## Question

I model a spin-torque oscillator, an in-plane CoFeB nanopillar at room temperature, as a nonlinear oscillator whose frequency depends on its power. If the power relaxes infinitely fast, thermal noise makes the phase diffuse and the line is Lorentzian. What is the phase variance when the power relaxes at a finite rate? When does the line become Gaussian instead, and how does its width then depend on temperature?

## Answer

Let $D$ be the direct phase-noise rate, $\nu$ the dimensionless nonlinear frequency shift and $2\Gamma_p$ the relaxation rate of the power. The phase variance after a time $t\ge 0$ is

$$\sigma^2(t)=D\left[(1+\nu^2)\,t-\nu^2\,\frac{1-e^{-2\Gamma_p t}}{2\Gamma_p}\right],\qquad D=\Gamma_+\frac{k_BT}{E_0}.$$

The line is Lorentzian for $D(1+\nu^2)\ll\Gamma_p$. It tends to a Gaussian of width proportional to $\sqrt T$ for $\Gamma_p/\nu^2\ll D\ll\Gamma_p$, a window that requires $\nu^2\gg1$. The derivation follows.

### 1. Premises and conventions

The complex amplitude $c$ has the dimensionless power $p=|c|^2$ and obeys

$$\dot c=-i\omega(p)c-[\Gamma_+(p)-\Gamma_-(p)]c+f(t).$$

Here $\Gamma_+$ is the damping rate of the amplitude, $\Gamma_-$ is the negative damping supplied by the spin torque, and $f$ is isotropic Gaussian white noise:

$$\langle f(t)f^*(t')\rangle=2D_n\,\delta(t-t'),\qquad \langle f(t)f(t')\rangle=0.$$

The further premises are:

1. The noise is that of the damping bath at temperature $T$. The drive $\Gamma_-$ adds none.
2. The energy $E(p)$ satisfies $E'(p)=\lambda\omega(p)$ with $\omega>0$, where $\lambda p$ is the action of the oscillator.
3. A stable operating power $p_0$ exists, with $\Gamma_+(p_0)=\Gamma_-(p_0)$.
4. Fluctuations about $p_0$ are small, so the equations are linearised in them. The power fluctuation is stationary.
5. The line is the spectrum of the phase factor $e^{-i\phi}$, that is, of the signal with its power held at $p_0$.

Below, $\Gamma_+$ without an argument means $\Gamma_+(p_0)$, and $\omega_0=\omega(p_0)$. All rates and linewidths are angular unless they are quoted in MHz.

### 2. Noise strength from equilibrium

Switch off the drive. The probability density in the plane of $c$ must then be $\rho\propto e^{-E(p)/k_BT}$. Let $r=|c|$. Each Cartesian component of $f$ has strength $D_n$, so the diffusion coefficient in the plane is $D_n/2$, and the radial probability flux is

$$J_r=-\Gamma_+(p)\,r\,\rho-\frac{D_n}{2}\frac{\partial\rho}{\partial r}.$$

Since $p=r^2$, the derivative is $\partial\rho/\partial r=-2rE'(p)\rho/k_BT$. Equilibrium demands $J_r=0$, hence

$$D_n(p)=\Gamma_+(p)\frac{k_BT}{E'(p)}=\Gamma_+(p)\frac{k_BT}{\lambda\omega(p)}.$$

By premise 1 this strength also holds with the drive on. In the linearised equations it is evaluated at $p_0$. Define

$$E_0=\lambda\omega_0p_0,\qquad D=\frac{D_n(p_0)}{p_0}=\Gamma_+\frac{k_BT}{E_0}.$$

If $\omega$ does not depend on $p$, $E_0$ is the oscillation energy. Otherwise it is the energy scale $p_0E'(p_0)$.

### 3. Power and phase equations

Write $c=\sqrt p\,e^{-i\phi}$, so that the phase grows at the rate $\omega$, and write $f e^{i\phi}=g_1-ig_2$. The phase at time $t$ depends on earlier noise, and rotating isotropic white noise leaves its law unchanged. Therefore $g_1$ and $g_2$ are independent white noises with

$$\langle g_i(t)g_j(t')\rangle=D_n\,\delta_{ij}\,\delta(t-t').$$

Noise-induced drift terms are of second order in the noise amplitude and drop out of the linearisation. Dividing the amplitude equation by $c$ and separating real and imaginary parts gives

$$\dot p=-2[\Gamma_+(p)-\Gamma_-(p)]p+2\sqrt p\,g_1,\qquad \dot\phi=\omega(p)+\frac{g_2}{\sqrt p}.$$

Put $p=p_0+\delta p$. Because $\Gamma_+-\Gamma_-$ vanishes at $p_0$, only the derivative of that difference survives in the first equation:

$$\dot{\delta p}=-2\Gamma_p\,\delta p+2\sqrt{p_0}\,g_1,\qquad \Gamma_p=p_0[\Gamma_+'(p_0)-\Gamma_-'(p_0)]>0.$$

The phase equation becomes

$$\dot\phi=\omega_0+\omega'(p_0)\,\delta p+\frac{g_2}{\sqrt{p_0}},\qquad \nu=\frac{p_0\,\omega'(p_0)}{\Gamma_p}.$$

Noise thus reaches the phase along two paths: directly through $g_2$, and through the power, which stores the noise $g_1$ for a time of order $1/(2\Gamma_p)$.

### 4. Correlation of the power fluctuation

The stationary solution is

$$\delta p(t)=2\sqrt{p_0}\int_0^\infty e^{-2\Gamma_pu}g_1(t-u)\,du.$$

For $\tau\ge0$, the delta correlation of $g_1$ leaves one integral:

$$\langle\delta p(t+\tau)\delta p(t)\rangle=4p_0D_n\int_0^\infty e^{-2\Gamma_p(2u+\tau)}du=\frac{p_0D_n}{\Gamma_p}e^{-2\Gamma_p\tau}.$$

At $\tau=0$ this gives $\langle\delta p^2\rangle/p_0^2=D/\Gamma_p$. The small-fluctuation premise therefore reads $D\ll\Gamma_p$.

The frequency fluctuation $\omega'(p_0)\delta p$ has the correlation function

$$C(\tau)=\omega'(p_0)^2\,\frac{p_0D_n}{\Gamma_p}e^{-2\Gamma_p\tau}=\nu^2D\Gamma_p\,e^{-2\Gamma_p\tau},$$

where $\omega'(p_0)=\nu\Gamma_p/p_0$ and $D_n=Dp_0$ were inserted. Its standard deviation is

$$s=|\nu|\sqrt{D\Gamma_p}.$$

### 5. The phase variance

Let $\psi(t)=\phi(t)-\phi(0)-\omega_0t$. Since $g_1$ and $g_2$ are independent, the variances from the two paths add. The direct path gives $(D_n/p_0)t=Dt$. The path through the power gives

$$\int_0^t\!\!\int_0^t C(|t_1-t_2|)\,dt_1dt_2=2\int_0^t(t-\tau)C(\tau)\,d\tau,$$

because the points with separation $\tau$ cover a length $t-\tau$ for each sign of $t_1-t_2$. Integration by parts yields

$$\int_0^t(t-\tau)e^{-2\Gamma_p\tau}d\tau=\frac{t}{2\Gamma_p}-\frac{1-e^{-2\Gamma_pt}}{(2\Gamma_p)^2}.$$

Multiplying by $2\nu^2D\Gamma_p$ and adding $Dt$ gives

$$\boxed{\sigma^2(t)=D\left[(1+\nu^2)t-\nu^2\frac{1-e^{-2\Gamma_pt}}{2\Gamma_p}\right]}$$

The sign of $\nu$ drops out. A second route confirms the power part. Split $\delta p$ on $[0,t]$ into its decaying starting value and the response to noise after time zero. These two pieces are independent, and their contributions to the phase variance are

$$\nu^2D\,\frac{(1-e^{-2\Gamma_pt})^2}{4\Gamma_p}+\nu^2D\int_0^t(1-e^{-2\Gamma_pu})^2du=\nu^2D\left[t-\frac{1-e^{-2\Gamma_pt}}{2\Gamma_p}\right].$$

The two time limits are

- $2\Gamma_pt\ll1$: $\sigma^2\simeq Dt+s^2t^2$. The frequency offset is still frozen, so its phase error grows linearly and its variance quadratically.
- $2\Gamma_pt\gg1$: $\sigma^2\simeq D(1+\nu^2)t-\nu^2D/(2\Gamma_p)$. The phase diffuses at the enhanced rate, with a constant offset.

### 6. The full line

The phase error $\psi$ is linear in Gaussian noise and has zero mean, so $\langle e^{-i\psi}\rangle=e^{-\sigma^2/2}$. With $\Delta$ the angular detuning from $\omega_0$, the line is

$$S(\Delta)=2\int_0^\infty e^{-\sigma^2(t)/2}\cos(\Delta t)\,dt.$$

Introduce

$$a=\frac{D(1+\nu^2)}2,\qquad q=\frac{\nu^2D}{4\Gamma_p}=\left(\frac{s}{2\Gamma_p}\right)^2.$$

Then $\sigma^2/2=at-q(1-e^{-2\Gamma_pt})$. Expanding $\exp(-q\,e^{-2\Gamma_pt})$ in powers of $q$ and integrating term by term, which absolute convergence permits, gives

$$S(\Delta)=2e^q\sum_{n=0}^\infty\frac{(-q)^n}{n!}\,\frac{a+2n\Gamma_p}{(a+2n\Gamma_p)^2+\Delta^2}.$$

The parameter $q$ compares the frequency excursion $s$ with the rate $2\Gamma_p$ at which it is forgotten.

### 7. Lorentzian limit

Since $0\le q(1-e^{-2\Gamma_pt})\le q$, the envelope $e^{-\sigma^2/2}$ lies between $e^{-at}$ and $e^qe^{-at}$. Let $S_L(\Delta)=2a/(a^2+\Delta^2)$ be the transform of $e^{-at}$. Then

$$|S(\Delta)-S_L(\Delta)|\le 2(e^q-1)\int_0^\infty e^{-at}dt=(e^q-1)\,S_L(0).$$

The bound vanishes relative to the peak as $q\to0$. The condition $D(1+\nu^2)\ll\Gamma_p$ ensures this, because $q<D(1+\nu^2)/(4\Gamma_p)$. The full width at half maximum is then

$$W_L=2a=(1+\nu^2)\,\Gamma_+\frac{k_BT}{E_0}.$$

### 8. Gaussian limit

Measure time in units of $1/s$ by setting $u=st$, and let $\varepsilon=2\Gamma_p/s=q^{-1/2}$. The variance becomes

$$\sigma^2=\frac Ds\,u+\frac{2}{\varepsilon^2}\left(e^{-\varepsilon u}-1+\varepsilon u\right).$$

The second term equals $2\int_0^u(u-v)e^{-\varepsilon v}dv$. It rises to $u^2$ as $\varepsilon\to0$. For $\varepsilon\le1$ it is at least $2(e^{-u}-1+u)$, so the envelope is bounded by the integrable function $e^{1-u}$. Dominated convergence then allows the limit inside the integral for $S$. When both $\varepsilon$ and $D/s$ tend to zero,

$$S(\Delta)\to2\int_0^\infty e^{-s^2t^2/2}\cos(\Delta t)\,dt=\frac{\sqrt{2\pi}}{s}\,e^{-\Delta^2/(2s^2)}.$$

The two requirements are

- $\varepsilon\ll1$, or $\nu^2D\gg4\Gamma_p$: the line loses coherence before the power relaxes.
- $D/s\ll1$, or $D\ll\nu^2\Gamma_p$: direct phase noise does not take over.

For $|\nu|\ge1$ the second requirement follows from the small-fluctuation premise $D\ll\Gamma_p$. In terms of $q$, the Gaussian window is $1\ll q\ll\nu^2/4$, so a large $|\nu|$ is needed to open it. The full width at half maximum is

$$W_G=2\sqrt{2\ln2}\,s=2\sqrt{2\ln2}\,|\nu|\sqrt{\Gamma_p\Gamma_+\frac{k_BT}{E_0}}.$$

With $\Gamma_+$, $\Gamma_p$, $\nu$ and $E_0$ held fixed, $W_L\propto T$ and $W_G\propto\sqrt T$. Setting the two expressions equal defines a crossover temperature:

$$T_\times=\frac{E_0}{k_B}\,\frac{\Gamma_p}{\Gamma_+}\,\frac{8\ln2\;\nu^2}{(1+\nu^2)^2}.$$

### 9. Numerical illustration

Take a model of an in-plane CoFeB nanopillar at 300 K. Its assumed parameters are $|\nu|$ = 5, $\Gamma_+$ = 10⁹ s⁻¹, $\Gamma_p$ = 3 × 10⁸ s⁻¹ and $E_0$ = 1.25 eV. The results belong to this model.

The direct phase-noise rate is $D$ = 2.07 × 10⁷ s⁻¹. The relative power variance is $D/\Gamma_p$ = 0.0689, and the crossover parameter is $q$ = 0.431. After 1 ns the phase variance is 0.149 rad², whereas $D(1+\nu^2)t$ alone would give 0.538 rad². The stored power fluctuation has not yet turned into ordinary diffusion.

Solving $S(\Delta)=S(0)/2$ with the series of section 6 gives the width of the full line. Dividing angular widths by $2\pi$:

| Line | Full width at half maximum (MHz) | Width at 1/10 of peak ÷ width at 1/2 |
|---|---|---|
| Full $S(\Delta)$ | 77.5 | 2.49 |
| Lorentzian formula $W_L$ | 85.6 | 3 |
| Gaussian formula $W_G$ | 148 | 1.82 |

The last column measures the shape: it is $\sqrt{10-1}=3$ for a Lorentzian and $\sqrt{\ln10/\ln2}$ for a Gaussian. The full line falls between them, so this model oscillator is in the crossover. Its width is smaller than either limiting formula predicts. With the parameters held fixed, $T_\times$ = 892 K, which lies above the operating temperature.

Compared with the Lorentzian and Gaussian formulas, the full line is narrower than both over the plotted temperature range. The widths are drawn against $T$ with $|\nu|$ = 5, $\Gamma_+$ = 10⁹ s⁻¹, $\Gamma_p$ = 3 × 10⁸ s⁻¹ and $E_0$ = 1.25 eV held fixed. The full width approaches $W_L$ towards low temperature and falls well below both formulas where they cross at $T_\times$.

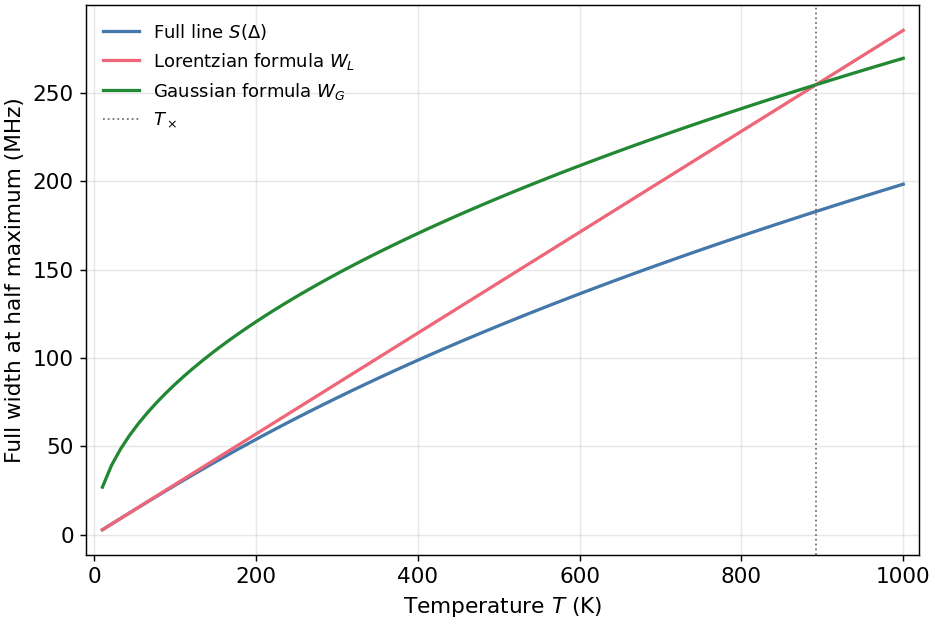

